## Slow annihilation of interstitials and vacancies from random density fluctuations

Interstitials I and vacancies V are placed at random in equal numbers and annihilate in pairs while both diffuse with the same diffusivity $D$. If each species starts with mean density $n_0$, its mean density at late times is

$$
n(t)\;\simeq\;n_{\rm f}(t)\equiv\sqrt{\frac{n_0}{\pi}}\;\frac{1}{(8\pi Dt)^{3/4}},
$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $t\to\infty$. The derivation encloses $n(t)$ between two bounds, both of which approach $n_{\rm f}(t)$.

### Premises and conventions

1. A periodic cube of volume $\Omega$ holds $N=n_0\Omega$ interstitials at positions $\mathbf x_i$ and $N$ vacancies at positions $\mathbf y_j$. All $2N$ positions are independent and uniformly distributed. The limit $\Omega\to\infty$ at fixed $n_0$ and fixed $t$ is taken first, and late times are considered afterwards.
2. The local concentrations $a(\mathbf r,t)$ of I and $b(\mathbf r,t)$ of V obey, for $t>0$,

$$
\partial_t a=D\nabla^2a-k\,ab,\qquad \partial_t b=D\nabla^2b-k\,ab ,
$$

with a constant $k>0$. Drift, clustering, surfaces and other sinks are absent from the model.

3. The initial fields are $a=\sum_i\delta(\mathbf r-\mathbf x_i)$ and $b=\sum_j\delta(\mathbf r-\mathbf y_j)$. The fields $a$ and $b$ denote a nonnegative solution that is smooth for $t>0$ and takes up these initial data.

The bracket $\langle\cdot\rangle$ is the average over the cube and over all placements. The density $n=\langle a\rangle$ counts one species, so the total defect density is $2n$. Since every reaction removes one I and one V, $\langle a\rangle=\langle b\rangle=n$ at all times.

If the fields were uniform, $a=b=n$, the equations would reduce to $\dot n=-kn^2$, with the mean-field solution

$$
n_{\rm mf}(t)=\frac{n_0}{1+n_0kt}\;\simeq\;\frac{1}{kt}.
$$

The random placement changes this result through the difference of the two fields.

### The difference field

Let $z=a-b$. Subtracting the two rate equations cancels the reaction term:

$$
\partial_t z=D\nabla^2 z .
$$

This step needs the common diffusivity. In the limit of a large cube, the point source solution is

$$
G(r,t)=\frac{e^{-r^2/(4Dt)}}{(4\pi Dt)^{3/2}},\qquad \int G\,d^3r=1,
$$

and therefore

$$
z(\mathbf r,t)=\sum_i G(|\mathbf r-\mathbf x_i|,t)-\sum_j G(|\mathbf r-\mathbf y_j|,t).
$$

In the finite cube, $G$ is replaced by its periodic sum $G_\Omega$, which also integrates to 1.

**Variance.** One source contributes a term with mean $1/\Omega$ and mean square $\Omega^{-1}\int G_\Omega^2\,d^3r$. The $2N$ terms are independent, so their variances add. The mean of $z$ vanishes because the numbers are equal. Hence

$$
\langle z^2\rangle_\Omega=2n_0\left(\int G_\Omega^2\,d^3r-\frac1\Omega\right)\;\longrightarrow\;\sigma^2=2n_0\int G^2\,d^3r .
$$

The remaining Gaussian integral is

$$
\int G^2\,d^3r=\frac{1}{(4\pi Dt)^3}\int e^{-r^2/(2Dt)}d^3r=\frac{(2\pi Dt)^{3/2}}{(4\pi Dt)^3}=\frac{1}{(8\pi Dt)^{3/2}},
$$

which gives

$$
\sigma^2(t)=\frac{2n_0}{(8\pi Dt)^{3/2}} .
$$

**Distribution.** The mean of $|z|$ is needed as well. For the finite cube, independence gives

$$
\langle e^{iuz}\rangle_\Omega=\left[1+\frac1\Omega\int(e^{iuG_\Omega}-1)d^3r\right]^N\left[1+\frac1\Omega\int(e^{-iuG_\Omega}-1)d^3r\right]^N .
$$

The integrals stay bounded because $|e^{iuG_\Omega}-1|\le|u|G_\Omega$. With $N=n_0\Omega$ and $\Omega\to\infty$, the brackets become exponentials. For the scaled variable $X=z/\sigma$ the result is

$$
\varphi(q)=\langle e^{iqX}\rangle=\exp\left\{2n_0\int\left[\cos\frac{qG}{\sigma}-1\right]d^3r\right\}.
$$

The elementary inequalities $-\tfrac12v^2\le\cos v-1\le-\tfrac12v^2+\tfrac1{24}v^4$ now give

$$
e^{-q^2/2}\;\le\;\varphi(q)\;\le\;\exp\left(-\frac{q^2}{2}+\frac{\kappa q^4}{24}\right),\qquad
\kappa=\frac{2n_0}{\sigma^4}\int G^4\,d^3r .
$$

Since $\int G^4d^3r=(\pi Dt)^{3/2}/(4\pi Dt)^6$, insertion of $\sigma$ yields

$$
\kappa(t)=\frac{1}{16\,n_0(\pi Dt)^{3/2}} .
$$

Thus $\kappa\to0$ and $\varphi(q)\to e^{-q^2/2}$: the difference field becomes Gaussian at each point.

### Mean magnitude of the difference

Integration by parts and the Dirichlet integral $\int_0^\infty \sin q\,dq/q=\pi/2$ give

$$
|X|=\frac2\pi\int_0^\infty\frac{1-\cos qX}{q^2}\,dq,
\qquad
\langle|X|\rangle=\frac2\pi\int_0^\infty\frac{1-\varphi(q)}{q^2}\,dq .
$$

The second formula also justifies the large-cube limit of $\langle|X|\rangle$. The integrand is bounded by $\tfrac12\langle X^2\rangle$ at small $q$ and by $2/q^2$ at large $q$, so dominated convergence applies.

For $\varphi=e^{-q^2/2}$ the formula gives the Gaussian value $\sqrt{2/\pi}$. Because $\varphi\ge e^{-q^2/2}$, this value is an upper bound:

$$
\langle|X|\rangle\le\sqrt{\frac2\pi}.
$$

For a lower bound, split the integral of $(\varphi-e^{-q^2/2})/q^2$ at $Q=\sqrt{6/\kappa}$. For $q\le Q$, $\kappa q^4/24\le q^2/4$. With $e^w-1\le we^w$ for $w\ge0$, this implies

$$
\varphi-e^{-q^2/2}\le\frac{\kappa q^4}{24}\,e^{-q^2/4}\qquad(q\le Q).
$$

For $q>Q$ the difference is at most 1. Therefore

$$
\sqrt{\frac2\pi}-\langle|X|\rangle\le\frac2\pi\left[\frac{\kappa}{24}\int_0^\infty q^2e^{-q^2/4}dq+\int_Q^\infty\frac{dq}{q^2}\right]
=\frac2\pi\left[\frac{\sqrt\pi\,\kappa}{12}+\sqrt{\frac\kappa6}\right],
$$

where $\int_0^\infty q^2e^{-q^2/4}dq=2\sqrt\pi$ was used.

Define $g(t)=\tfrac12\langle|z|\rangle=\tfrac12\sigma\langle|X|\rangle$. Its Gaussian value is

$$
\frac12\,\sigma\sqrt{\frac2\pi}
=\frac12\,\frac{\sqrt{2n_0}}{(8\pi Dt)^{3/4}}\sqrt{\frac2\pi}
=\sqrt{\frac{n_0}{\pi}}\frac1{(8\pi Dt)^{3/4}}=n_{\rm f}(t).
$$

Dividing the preceding bound by $\sqrt{2/\pi}$ gives

$$
(1-\eta)\,n_{\rm f}\le g\le n_{\rm f},\qquad
\eta(t)=\sqrt{\frac2\pi}\left[\frac{\sqrt\pi\,\kappa}{12}+\sqrt{\frac\kappa6}\right]\longrightarrow0 .
$$

### From the difference to the density

It remains to show that the surviving density approaches $g$. Let $m=\min(a,b)\ge0$ be the concentration of the local minority. At every point

$$
a+b=|z|+2m,\qquad ab=m(m+|z|).
$$

Averaging the first identity gives

$$
n=g+\langle m\rangle\ge g .
$$

This is the lower bound: the reaction removes equal amounts of both species at each point and so does not change the local difference $z$.

For an upper bound, average the rate equation for $a$. The integral of $\nabla^2a$ over the periodic cube vanishes, so

$$
\frac{dn}{dt}=-k\langle ab\rangle=-k\langle m^2+m|z|\rangle\le-k\langle m\rangle^2=-k(n-g)^2 .
$$

The inequality uses $m|z|\ge0$ and $\langle m^2\rangle\ge\langle m\rangle^2$.

The function $g$ does not increase with time. Indeed, for $s>t_0$ the field $z(\mathbf r,s)$ is an average of $z(\mathbf r',t_0)$ with a nonnegative kernel of unit integral. The magnitude of an average is at most the average of the magnitudes, hence $g(s)\le g(t_0)$.

Choose $0<t_0<t$ and set $u(s)=n(s)-g(t_0)$ for $t_0\le s\le t$. If $u(t)\le0$, then $n(t)\le g(t_0)$ already. If $u(t)>0$, then $u(s)>0$ on the whole interval because $n$ does not increase. In that case $n(s)-g(s)\ge u(s)>0$, and

$$
\frac{du}{ds}\le-ku^2,\qquad \frac{d}{ds}\frac1u\ge k,\qquad u(t)\le\frac{1}{k(t-t_0)} .
$$

Both cases are covered by

$$
g(t)\;\le\;n(t)\;\le\;g(t_0)+\frac{1}{k(t-t_0)} .
$$

These inequalities hold in each finite cube. Since $g$ converges as $\Omega\to\infty$, they also hold for every limiting value of the density along a sequence of growing cubes. Inserting the bounds on $g$ gives the result in closed form:

$$
\boxed{(1-\eta(t))\,n_{\rm f}(t)\;\le\;n(t)\;\le\;n_{\rm f}(t_0)+\frac{1}{k(t-t_0)}}
$$

### The late-time law

Set $t_0=(1-\varepsilon)t$ with fixed $0<\varepsilon<1$ and divide by $n_{\rm f}(t)$:

$$
1-\eta(t)\le\frac{n(t)}{n_{\rm f}(t)}\le(1-\varepsilon)^{-3/4}+\frac{1}{\varepsilon\,kt\,n_{\rm f}(t)} .
$$

The product $t\,n_{\rm f}(t)$ grows as $t^{1/4}$, so the last term tends to zero. As $t\to\infty$, the upper limit of the ratio is therefore at most $(1-\varepsilon)^{-3/4}$ for every $\varepsilon$. Letting $\varepsilon\to0$ proves

$$
n(t)\simeq\sqrt{\frac{n_0}{\pi}}\frac{1}{(8\pi Dt)^{3/4}} .
$$

Three consequences follow.

- **Slower decay.** The ratio $n/n_{\rm mf}$ grows as $t^{1/4}$. The mean-field law therefore underestimates the late density by an increasing factor.
- **Memory of the initial density.** The late density is proportional to $\sqrt{n_0}$ and independent of $k$. The late mean-field density $1/(kt)$ has the opposite properties: it depends on $k$ and not on $n_0$.
- **Segregation.** Since $\langle m\rangle=n-g$, the ratio $\langle m\rangle/n$ tends to zero. The survivors occupy regions in which one species prevails, and the reaction is limited by diffusion between these regions.

### The reaction constant and the crossover

A capture radius $R_{\rm c}$ supplies a value of $k$ for the comparison. The relative position of an I and a V diffuses with $2D$. Around an absorbing sphere of radius $R_{\rm c}$, the steady concentration relative to its distant value is $1-R_{\rm c}/r$. The inward flux per unit distant concentration is then

$$
k=4\pi r^2\,(2D)\,\frac{d}{dr}\left(1-\frac{R_{\rm c}}r\right)=8\pi DR_{\rm c}.
$$

With this constant,

$$
kt\,n_{\rm f}(t)=R_{\rm c}\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{1/4}.
$$

The fluctuation law and the late mean-field law $1/(kt)$ cross where this product equals 1:

$$
8\pi Dt_\times=\frac{\pi^2}{n_0^2R_{\rm c}^4},\qquad
t_\times=\frac{\pi}{8Dn_0^2R_{\rm c}^4}.
$$

### Numerical illustration: equally mobile I and V in a Ge model

Consider a boundless model of Ge in which I and V obey the premises above. The assumed parameters are a common diffusivity $D=$ 10⁻⁹ cm²/s, an initial density $n_0=$ 10²⁰ cm⁻³ of each species, and a capture radius $R_{\rm c}=$ 0.5 nm. The anneal lasts $t=$ 100 s.

The reaction constant is $k=$ 1.26 × 10⁻¹⁵ cm³/s, and the two late-time laws cross at $t_\times=$ 0.00628 s. The anneal is longer than this crossover time. At its end, the densities of each species are as follows.

| Quantity | Value in cm⁻³ |
|---|---|
| Fluctuation law $n_{\rm f}(t)$ | 8.94 × 10¹³ |
| Mean-field solution $n_{\rm mf}(t)$ | 7.96 × 10¹² |
| Lower bound $(1-\eta)n_{\rm f}(t)$ | 8.94 × 10¹³ |
| Upper bound with $t_0=3t/4$ | 1.43 × 10¹⁴ |

The correction in the lower bound is $\eta=$ 6.14 × 10⁻⁷. The fluctuation law exceeds the mean-field solution by a factor of 11.2, and even the lower bound lies above the mean-field solution. In this model, between 8.94 × 10¹³ and 1.43 × 10¹⁴ cm⁻³ interstitials and the same density of vacancies therefore remain after the anneal.

The mean-field solution falls below the fluctuation law near $t_\times$, and the gap between them then widens steadily, while the upper bound stays close above the fluctuation law at late times. The curves show $n_{\rm mf}(t)$, $n_{\rm f}(t)$ and the upper bound with $t_0=3t/4$ as functions of the anneal time, for fixed $D=$ 10⁻⁹ cm²/s, $n_0=$ 10²⁰ cm⁻³ and $R_{\rm c}=$ 0.5 nm.

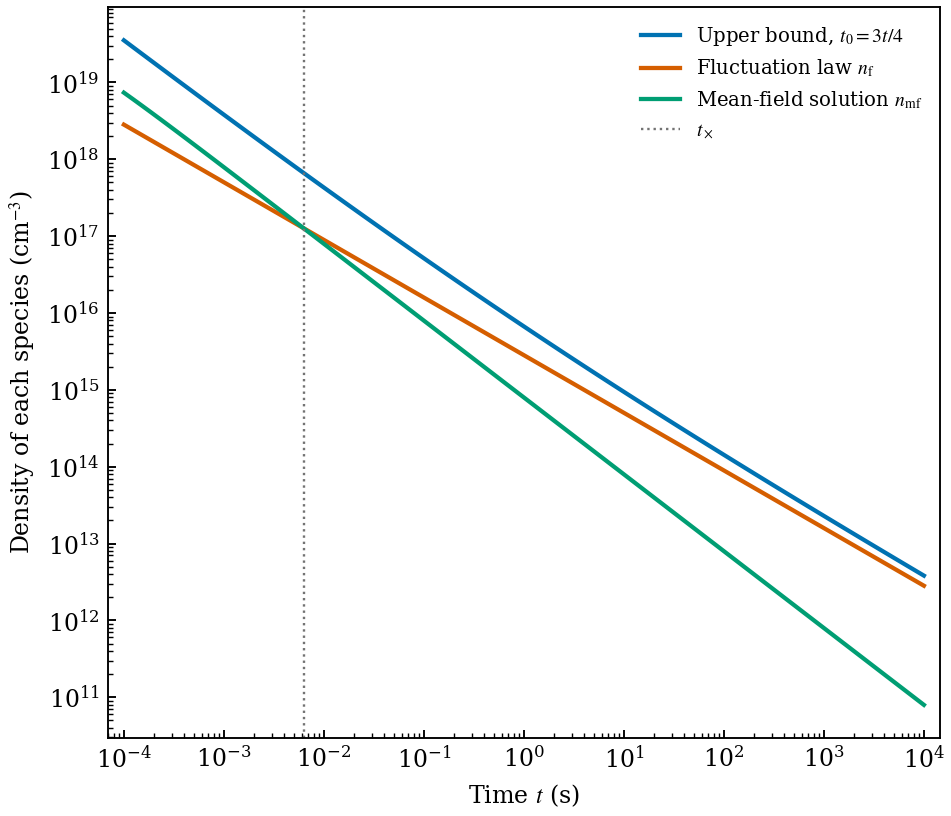

